# Gaskell's RPA pseudopotential for the electron gas

## Statement

### System and conventions

Hartree atomic units are used ($\hbar=m_e=e=4\pi\varepsilon_0=1$), so lengths are in bohr and energies in hartree. There are $N$ electrons, half of each spin, in a periodic box of volume $V$ with a uniform neutralising background. The density, Fermi wave number and plasma frequency are

$$n=\frac NV=\frac{3}{4\pi r_s^3},\qquad k_F=(3\pi^2n)^{1/3},\qquad \omega_p=(4\pi n)^{1/2}.$$

A sum over $\mathbf k$ runs over all nonzero wave vectors of the box and contains both $\mathbf k$ and $-\mathbf k$. Results refer to the thermodynamic limit, in which $V^{-1}\sum_{\mathbf k}\to\int d^3k/(2\pi)^3$. With the density amplitudes $\rho_{\mathbf k}=\sum_j e^{-i\mathbf k\cdot\mathbf r_j}$, the Hamiltonian is

$$H=-\frac12\sum_j\nabla_j^2+\frac12\sum_{\mathbf k}\frac{v(k)}{V}\,(\rho_{\mathbf k}\rho_{-\mathbf k}-N),\qquad v(k)=\frac{4\pi}{k^2}.\tag{1}$$

Let $D$ be the product of the two plane-wave determinants, one for each spin, that fill the Fermi sphere in closed shells. The occupied set is symmetric under $\mathbf p\to-\mathbf p$, so $D$ can be taken real. It is an eigenfunction of the kinetic energy with eigenvalue $T_0=\tfrac3{10}Nk_F^2$. The Slater–Jastrow function is

$$\Psi=e^{-U}D,\qquad U=\sum_{i<j}\tilde u(r_{ij})=\frac12\sum_{\mathbf k}\frac{u(k)}{V}\,(\rho_{\mathbf k}\rho_{-\mathbf k}-N).\tag{2}$$

The pair function $\tilde u(r)=V^{-1}\sum_{\mathbf k}u(k)e^{i\mathbf k\cdot\mathbf r}$ is called the pseudopotential. It is real, isotropic and the same for all spin pairs. The static structure factor is $S(k)=\langle\rho_{\mathbf k}\rho_{-\mathbf k}\rangle/N$, with the average taken in the normalised state $\Psi$. For $u=0$ it is the structure factor of the free gas,

$$S_0(k)=\begin{cases}\dfrac{3k}{4k_F}-\dfrac{k^3}{16k_F^3},&k<2k_F,\\ 1,&k\ge2k_F.\end{cases}\tag{3}$$

### Result

Here the random-phase approximation (RPA) means either of the two sets of premises A1–A3 and B1–B3 laid down below. Under either set the energy is lowest for Gaskell's pseudopotential,

$$\boxed{\,2n\,u(k)=-\frac1{S_0(k)}+\left[\frac1{S_0(k)^2}+\frac{4n\,v(k)}{k^2}\right]^{1/2}}\tag{4}$$

and the structure factor of the correlated state obeys

$$\frac1{S(k)}=\frac1{S_0(k)}+2n\,u(k).\tag{5}$$

The energy at the minimum is

$$E=T_0+\frac12\sum_{\mathbf k}\big[\Omega(k)-\omega_0(k)-n\,v(k)\big],\qquad \omega_0=\frac{k^2}{2S_0},\qquad \Omega=\big(\omega_0^2+\omega_p^2\big)^{1/2}.\tag{6}$$

The limits of the pseudopotential in wave-number space are

$$u(k)\simeq\frac{4\pi}{\omega_pk^2}\quad(k\to0),\qquad u(k)\simeq\frac{4\pi}{k^4}\quad(k\to\infty),\tag{7}$$

and in real space

$$\tilde u(r)\simeq\frac1{\omega_pr}\quad(r\to\infty),\qquad \tilde u'(0)=-\frac12.\tag{8}$$

The slope at the origin is the one required by the cusp condition for two electrons of unlike spin. The correlation energy per electron, defined as $E/N$ minus the energy per electron of $D$, is

$$\varepsilon_c=-\frac{n}{4\pi^2}\int_0^\infty k^4S_0(k)\,u(k)^2\,dk.\tag{9}$$

### Values for the unpolarised gas at $r_s=1$

At $r_s$ = 1 the density is 0.239 bohr⁻³, the Fermi wave number is 1.92 bohr⁻¹ and the plasma frequency is 1.73 hartree. The two asymptotes in (7) cross at $k=\omega_p^{1/2}$, which is 0.686 $k_F$. The table follows from (3)–(6). Its last two columns give $u$ divided by its small-$k$ and large-$k$ asymptotes.

| $k/k_F$ | $S_0$ | $S$ | $u$ (bohr³) | $\Omega$ (hartree) | $\omega_pk^2u/4\pi$ | $k^4u/4\pi$ |
|---|---|---|---|---|---|---|
| 1/4 | 0.187 | 0.0626 | 22.2 | 1.84 | 0.705 | 0.0937 |
| 1/2 | 0.367 | 0.215 | 4.02 | 2.14 | 0.511 | 0.271 |
| 1 | 0.688 | 0.577 | 0.581 | 3.19 | 0.295 | 0.628 |
| 3/2 | 0.914 | 0.854 | 0.162 | 4.85 | 0.185 | 0.883 |
| 2 | 1 | 0.973 | 0.0571 | 7.57 | 0.116 | 0.987 |
| 3 | 1 | 0.995 | 0.0114 | 16.7 | 0.0521 | 0.997 |

The contact value $\tilde u(0)=(2\pi^2)^{-1}\int_0^\infty k^2u\,dk$ is 0.692, so the pair factor $e^{-\tilde u}$ goes from 0.500 at contact to 1 at large separation. The determinant $D$ has a kinetic energy of 1.105 hartree and an exchange energy of -0.458 hartree per electron. Equation (9) adds $\varepsilon_c$ = -0.074 hartree, which gives $E/N$ = 0.573 hartree under the stated premises.

The plot below shows the pseudopotential (4) at $r_s$ = 1 together with its two asymptotes (7), on logarithmic axes. It lies below both and bends from the $k^{-2}$ law to the $k^{-4}$ law around their crossing at $k$ = 0.686 $k_F$. The small-$k$ limit is approached slowly, whereas at $k=2k_F$ the ratio of $u$ to its large-$k$ asymptote is already 0.987.

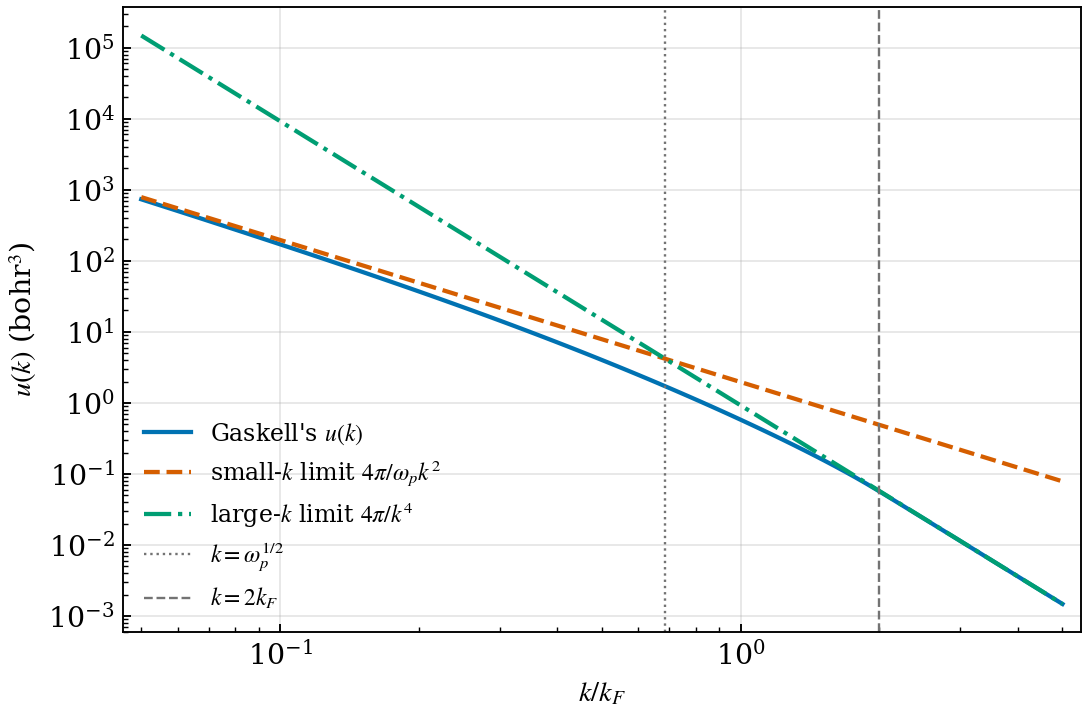

## The free structure factor

Both derivations use (3). Acting on $D$, the operator $\rho_{-\mathbf k}$ moves one electron from an occupied state $\mathbf p$ to $\mathbf p+\mathbf k$ without changing its spin. The Pauli principle removes the terms in which $\mathbf p+\mathbf k$ is occupied, and the remaining terms are orthonormal. Hence $NS_0$ is the number of occupied states for which $\mathbf p+\mathbf k$ is empty.

The blocked states fill the overlap of two Fermi spheres whose centres are a distance $k$ apart. With $x=k/2k_F<1$, the overlap consists of two spherical caps and makes up the fraction

$$\frac32\int_x^1(1-z^2)\,dz=1-\frac32x+\frac12x^3$$

of one sphere. For $x\ge1$ there is no overlap. Subtracting the fraction from 1 gives (3).

## Derivation A: minimising the Slater–Jastrow energy

This route works in configuration space. It writes the expectation value of $H$ as a functional of $u$ and finds its minimum.

### The kinetic energy

**Premise A1.** The trial state has the form (2), with $D$ held fixed and $u(k)$ free to vary.

Put $F=e^{-U}$. For each electron the product rule gives

$$|\nabla_j(FD)|^2=\nabla_j(F^2D)\cdot\nabla_jD+D^2|\nabla_jF|^2 .$$

Integrate over the periodic box and sum over $j$. Integration by parts turns the first term into $-\int F^2D\sum_j\nabla_j^2D=2T_0\int\Psi^2$. In the second term $\nabla_jF=-F\nabla_jU$. The mean kinetic energy is therefore

$$\langle T\rangle=T_0+\frac12\Big\langle\sum_j|\nabla_jU|^2\Big\rangle.\tag{10}$$

The terms $\mathbf k$ and $-\mathbf k$ of (2) contribute equally to the gradient, so

$$\nabla_jU=-\frac iV\sum_{\mathbf k}\mathbf k\,u(k)\,\rho_{-\mathbf k}\,e^{-i\mathbf k\cdot\mathbf r_j}.$$

Multiplying this real vector by its complex conjugate and summing over the electrons gives

$$\sum_j|\nabla_jU|^2=\frac1{V^2}\sum_{\mathbf k,\mathbf k'}(\mathbf k\cdot\mathbf k')\,u(k)\,u(k')\,\rho_{-\mathbf k}\,\rho_{\mathbf k'}\,\rho_{\mathbf k-\mathbf k'}.\tag{11}$$

For $\mathbf k'=\mathbf k$ the last factor is $N$. For $\mathbf k'\ne\mathbf k$ it is a sum of $N$ phase factors that depend on the positions.

**Premise A2.** The terms of (11) with $\mathbf k'\ne\mathbf k$ are dropped.

The remaining terms have the mean value $n^2\sum_{\mathbf k}k^2u^2S$. By (1), the mean potential energy is $\tfrac n2\sum_{\mathbf k}v\,(S-1)$. Together they give

$$E[u]=T_0+\sum_{\mathbf k}e_k,\qquad e_k=\frac12n^2k^2u^2S+\frac12nv\,(S-1).\tag{12}$$

### The structure factor as a function of $u$

To minimise (12) one needs the dependence of $S$ on $u$. Since $\rho_{-\mathbf k}=\rho_{\mathbf k}^*$, there is one complex amplitude for each pair $\pm\mathbf k$.

**Premise A3.** When the positions are distributed according to $D^2$, these amplitudes are independent complex Gaussian variables with zero mean and $\langle|\rho_{\mathbf k}|^2\rangle=NS_0$.

The weight of one amplitude in the free gas is then proportional to $\exp(-|\rho_{\mathbf k}|^2/NS_0)$. The factor $e^{-2U}$ depends on the positions through the amplitudes, so the distribution belonging to $\Psi^2$ is the free one multiplied by $e^{-2U}$. Each pair $\pm\mathbf k$ occurs twice in (2) and contributes $\exp(-2u|\rho_{\mathbf k}|^2/V)$. The amplitudes therefore remain independent, with weights proportional to

$$\exp\left[-\frac{|\rho_{\mathbf k}|^2}{N}\left(\frac1{S_0}+2nu\right)\right].$$

This weight can be normalised if $1/S_0+2nu>0$. A complex variable $\zeta$ with weight $e^{-\gamma|\zeta|^2}$ has $\langle|\zeta|^2\rangle=1/\gamma$. It follows that $1/S=1/S_0+2nu$, which is (5), for every admissible $u$.

### The minimum

Equation (5) maps the admissible values of $u$ one to one onto $0<S<\infty$, so $S$ can serve as the variational parameter of each mode. Substituting $2nu=1/S-1/S_0$ in (12) gives

$$e_k=\frac{k^2}8\left(\frac1S-\frac2{S_0}+Q^2S\right)-\frac{nv}2,\qquad Q=\left[\frac1{S_0^2}+\frac{4nv}{k^2}\right]^{1/2}.$$

Completing the square yields

$$e_k=\frac{k^2}{8S}\,(1-QS)^2+\frac{k^2}4\left(Q-\frac1{S_0}\right)-\frac{nv}2.\tag{13}$$

The first term is non-negative, and the others do not depend on $S$. The unique global minimum is thus at $S=1/Q$. By (5) this means $2nu=Q-1/S_0$, which is (4).

At the minimum the first term of (13) vanishes. Because $nvk^2=\omega_p^2$, one has $k^2Q/2=\Omega$, while $k^2/2S_0=\omega_0$. Hence $e_k=\tfrac12(\Omega-\omega_0-nv)$, which proves (6).

## Derivation B: the ground state of coupled particle–hole modes

This route works with operators. It reduces $H$ to a quadratic boson Hamiltonian, diagonalises it, and shows that the ground state has the form (2).

### One boson for each wave vector

In terms of the electron creation and annihilation operators,

$$\rho_{-\mathbf k}=\sum_{\mathbf p\sigma}c^\dagger_{\mathbf p+\mathbf k,\sigma}c_{\mathbf p\sigma}.$$

The terms of this sum create a particle–hole pair, destroy one, or move an electron between two states on the same side of the Fermi surface. Collect the terms of the first kind in

$$b^\dagger_{\mathbf k}=\frac1{\sqrt{NS_0}}\sum_{\mathbf p\sigma}{}'\,c^\dagger_{\mathbf p+\mathbf k,\sigma}c_{\mathbf p\sigma},$$

where the prime restricts the sum to $\mathbf p$ inside and $\mathbf p+\mathbf k$ outside the Fermi sphere. The sum has $NS_0$ terms, so $b^\dagger_{\mathbf k}$ creates a normalised state from the Fermi sea. The terms of the second kind add up to $\sqrt{NS_0}\,b_{-\mathbf k}$, and every $b_{\mathbf k}$ annihilates the sea.

**Premise B1.** The terms of the third kind are dropped wherever $\rho_{\mathbf k}$ occurs, so that

$$\rho_{\mathbf k}=\sqrt{NS_0}\,X_{\mathbf k},\qquad X_{\mathbf k}=b_{\mathbf k}+b^\dagger_{-\mathbf k}.\tag{14}$$

**Premise B2.** The commutators of the pair operators are replaced by their expectation values in the Fermi sea: $[b_{\mathbf k},b^\dagger_{\mathbf k'}]=\delta_{\mathbf k\mathbf k'}$ and $[b_{\mathbf k},b_{\mathbf k'}]=0$.

The $b_{\mathbf k}$ are then boson operators whose vacuum $|0\rangle$ is $D$, and all the $X_{\mathbf k}$ commute with one another.

A pair $(\mathbf p,\mathbf p+\mathbf k)$ has the excitation energy $\mathbf p\cdot\mathbf k+k^2/2$. Summed over all occupied states, this gives $Nk^2/2$, because the occupied momenta add up to zero. The blocked states contribute nothing to the sum: the map $\mathbf p\to-\mathbf p-\mathbf k$ takes their set into itself and reverses the sign of the energy. The $NS_0$ allowed pairs therefore carry the whole sum, and the mean excitation energy of $b^\dagger_{\mathbf k}|0\rangle$ is

$$\frac{Nk^2/2}{NS_0}=\omega_0(k).$$

**Premise B3.** All pairs of total momentum $\mathbf k$ are assigned this mean energy.

The combinations of pairs orthogonal to $b^\dagger_{\mathbf k}$ then couple to it neither through the kinetic energy nor through (14), and they stay unexcited in the ground state. The Hamiltonian (1) becomes

$$H_B=T_0+\sum_{\mathbf k}\left[\omega_0\,b^\dagger_{\mathbf k}b_{\mathbf k}+\frac12nvS_0\,X_{\mathbf k}X_{-\mathbf k}-\frac12nv\right].\tag{15}$$

### Diagonalisation

Define $P_{\mathbf k}=b_{\mathbf k}-b^\dagger_{-\mathbf k}$. The interaction terms $\mathbf k$ and $-\mathbf k$ in (15) both contribute to each commutator, so

$$[b_{\mathbf k},H_B]=\omega_0b_{\mathbf k}+nvS_0X_{\mathbf k},\qquad [b^\dagger_{-\mathbf k},H_B]=-\omega_0b^\dagger_{-\mathbf k}-nvS_0X_{\mathbf k}.$$

The sum and difference of these equations are

$$[X_{\mathbf k},H_B]=\omega_0P_{\mathbf k},\qquad [P_{\mathbf k},H_B]=(\omega_0+2nvS_0)\,X_{\mathbf k}.$$

They describe an oscillator whose squared frequency is $\omega_0(\omega_0+2nvS_0)=\omega_0^2+nvk^2=\Omega^2$. Introduce the frequency ratio

$$\lambda=\frac\Omega{\omega_0}=\left[1+\frac{4nvS_0^2}{k^2}\right]^{1/2}\tag{16}$$

and the Bogoliubov transformation

$$a_{\mathbf k}=\frac{\lambda X_{\mathbf k}+P_{\mathbf k}}{2\sqrt\lambda}=\frac{\lambda+1}{2\sqrt\lambda}\,b_{\mathbf k}+\frac{\lambda-1}{2\sqrt\lambda}\,b^\dagger_{-\mathbf k}.\tag{17}$$

The squares of the last two coefficients differ by 1, so the $a_{\mathbf k}$ are boson operators too. The commutators above give $[a_{\mathbf k},H_B]=\Omega a_{\mathbf k}$. Consequently $H_B$ equals $\sum_{\mathbf k}\Omega\,a^\dagger_{\mathbf k}a_{\mathbf k}$ plus a constant, and its ground state $|G\rangle$ is the state annihilated by every $a_{\mathbf k}$. With $P_{\mathbf k}=2b_{\mathbf k}-X_{\mathbf k}$, this condition reads

$$\left[b_{\mathbf k}+\frac{\lambda-1}2X_{\mathbf k}\right]|G\rangle=0.\tag{18}$$

### The ground state has the Jastrow form

By (14), the exponent in (2) is $U=\tfrac n2\sum_{\mathbf k}uS_0X_{\mathbf k}X_{-\mathbf k}$, apart from a constant that changes the normalisation. Its commutator with $b_{\mathbf k}$ is $[b_{\mathbf k},U]=nuS_0X_{\mathbf k}$, which itself commutes with $U$. Therefore $[b_{\mathbf k},e^{-U}]=-nuS_0X_{\mathbf k}e^{-U}$. Applying this to the vacuum gives

$$\big[b_{\mathbf k}+nuS_0X_{\mathbf k}\big]\,e^{-U}|0\rangle=0.\tag{19}$$

Conditions (18) and (19) coincide when

$$2nuS_0=\lambda-1.\tag{20}$$

The vacuum of the $a_{\mathbf k}$ is unique up to a factor, so with this choice $e^{-U}|0\rangle$ is the ground state. Dividing (20) by $S_0$ and inserting (16) gives (4).

### Structure factor and energy

Inverting (17) gives $X_{\mathbf k}=\lambda^{-1/2}(a_{\mathbf k}+a^\dagger_{-\mathbf k})$ and $P_{\mathbf k}=\lambda^{1/2}(a_{\mathbf k}-a^\dagger_{-\mathbf k})$. In the ground state, then,

$$\langle X_{\mathbf k}X_{-\mathbf k}\rangle=\frac1\lambda,\qquad \langle b^\dagger_{\mathbf k}b_{\mathbf k}\rangle=\frac{(\lambda-1)^2}{4\lambda}.\tag{21}$$

The first relation and (14) give $S=S_0/\lambda$. With (20) this becomes $1/S=1/S_0+2nu$, which is (5).

For the energy, insert (21) in (15) and use $nvS_0=\omega_0(\lambda^2-1)/2$. Each wave vector contributes

$$\omega_0\,\frac{(\lambda-1)^2+\lambda^2-1}{4\lambda}-\frac{nv}2=\frac{\Omega-\omega_0-nv}2,$$

which proves (6).

## Proof of the limits and of the correlation energy

### Small and large wave numbers

For $k\to0$, equation (3) gives $1/S_0=4k_F/3k+O(k)$. Since $4nv/k^2=4\omega_p^2/k^4$, the square root in (4) is $2\omega_p/k^2+O(1)$. Using $\omega_p/n=4\pi/\omega_p$, one finds

$$u(k)=\frac{4\pi}{\omega_pk^2}-\frac{2k_F}{3nk}+O(1),\qquad S(k)\simeq\frac{k^2}{2\omega_p}.\tag{22}$$

The Jastrow factor thus changes the linear rise of $S_0$ into a quadratic one, and $\Omega=k^2/2S$ tends to the plasma frequency.

For $k\ge2k_F$, equation (4) reads $2nu=(1+16\pi n/k^4)^{1/2}-1$. Expansion at large $k$ gives

$$u(k)=\frac{4\pi}{k^4}-\frac{16\pi^2n}{k^8}+O(k^{-12}),\tag{23}$$

whose leading term is independent of the density. This proves (7).

### Real space and the cusp

Both limits (7) are shared by the comparison function

$$u_1(k)=\frac{4\pi}{k^2(k^2+\omega_p)}=\frac{4\pi}{\omega_p}\left(\frac1{k^2}-\frac1{k^2+\omega_p}\right).$$

It is the difference of a Coulomb and a Yukawa transform, so

$$\tilde u_1(r)=\frac{1-e^{-\sqrt{\omega_p}\,r}}{\omega_pr}.$$

This function decays as $1/\omega_pr$ and has the slope $-1/2$ at the origin. By (22) and (23), the remainder $\delta=u-u_1$ is $O(1/k)$ at small $k$ and $O(k^{-6})$ at large $k$. Its transform is

$$\tilde\delta(r)=\frac1{2\pi^2r}\int_0^\infty k\,\delta(k)\sin kr\,dk.$$

Because $k\delta$ is integrable, $r\tilde\delta(r)\to0$ as $r\to\infty$ by the Riemann–Lebesgue lemma. Because $k^3\delta$ is integrable, $\tilde\delta$ has a continuous gradient, which vanishes at the origin by isotropy. The remainder changes neither the tail nor the slope, and (8) follows.

The cusp condition comes from the relative motion of two electrons, whose Hamiltonian is $-\nabla^2+1/r$. Acting on $r^l(1+\kappa r)Y_{lm}$, it produces the term $[1-2(l+1)\kappa]\,r^{l-1}Y_{lm}$. A finite local energy at contact requires this term to vanish, so $\kappa=1/[2(l+1)]$. Unlike spins can meet with $l=0$ and need $\kappa=1/2$. Like spins have odd $l$ by antisymmetry and need $\kappa=1/4$ for $l=1$. By (8), the pair factor near contact is proportional to $1+r/2$. The spin-independent function (4) therefore gives every pair the unlike-spin cusp.

### Correlation energy

The energy of $D$ is $T_0+\tfrac n2\sum_{\mathbf k}v\,(S_0-1)$. Its second term is the exchange energy, which per electron is $\pi^{-1}\int_0^{2k_F}(S_0-1)\,dk=-3k_F/4\pi$. Subtracting the energy of $D$ from (6) leaves, for each wave vector,

$$\frac{\Omega-\omega_0-nvS_0}2=-\frac{\omega_0(\lambda-1)^2}4=-\frac12n^2k^2S_0u^2,$$

where (16) and (20) have been used. Summing over $\mathbf k$ and dividing by $N$ gives (9), which is negative at every density.

## What each route assumes

Both routes take the homogeneous, unpolarised gas at zero temperature, with the filled Fermi sphere as reference state. Neither needs the Coulomb form of $v(k)$ to reach (4) and (5), which hold under the same premises for an isotropic interaction with $v(k)\ge0$. The Coulomb form enters through $nvk^2=\omega_p^2$ and fixes the limits (7) and (8).

| | Route A | Route B |
|---|---|---|
| Form of the state | Assumed to be Slater–Jastrow (A1) | Derived, through (18) and (19) |
| Decoupling of different wave vectors | Terms with three fluctuating amplitudes dropped from (11) (A2) | Density truncated to pair terms (B1), which are treated as bosons (B2) |
| Statistics of the free density | Assumed independent and Gaussian (A3) | Those of the oscillator vacuum |
| Input from the Fermi sea | $T_0$ and $S_0$ | $T_0$, $S_0$ and one mean pair energy for each $\mathbf k$ (B3) |
| Principle that fixes $u$ | Minimum of the functional (12) | Ground state of the Hamiltonian (15) |

**Route A** keeps the Hamiltonian (1), restricts the state, and approximates the expectation value. Equations (10) and (11) are identities for any state of the form (2), and A2 and A3 turn them into a sum over independent modes. The route makes no assumption about excitation energies. It establishes that (4) is the global minimum of (12) within the family A1.

**Route B** approximates the Hamiltonian and places no restriction on the state. Its premise B3 replaces the range of particle–hole energies at each $\mathbf k$ by their mean. It establishes that the ground state of (15) is of Jastrow form, and it identifies $\Omega(k)$ as the excitation energy of that Hamiltonian.

The two sets of premises give the same energy functional, which accounts for the agreement of the results. For any admissible $u$, put $\mu=1+2nuS_0$. By (19), the state $e^{-U}|0\rangle$ is the vacuum of the operators (17) with $\mu$ in place of $\lambda$, so (21) holds with the same replacement. Then $S=S_0/\mu$, and the kinetic term of (15) has the mean value

$$\omega_0\,\frac{(\mu-1)^2}{4\mu}=\frac12n^2k^2u^2S.$$

The interaction terms contribute $\tfrac12nv\,(S-1)$. The expectation value of $H_B$ in the state $e^{-U}|0\rangle$ therefore equals the functional (12) for every admissible $u$.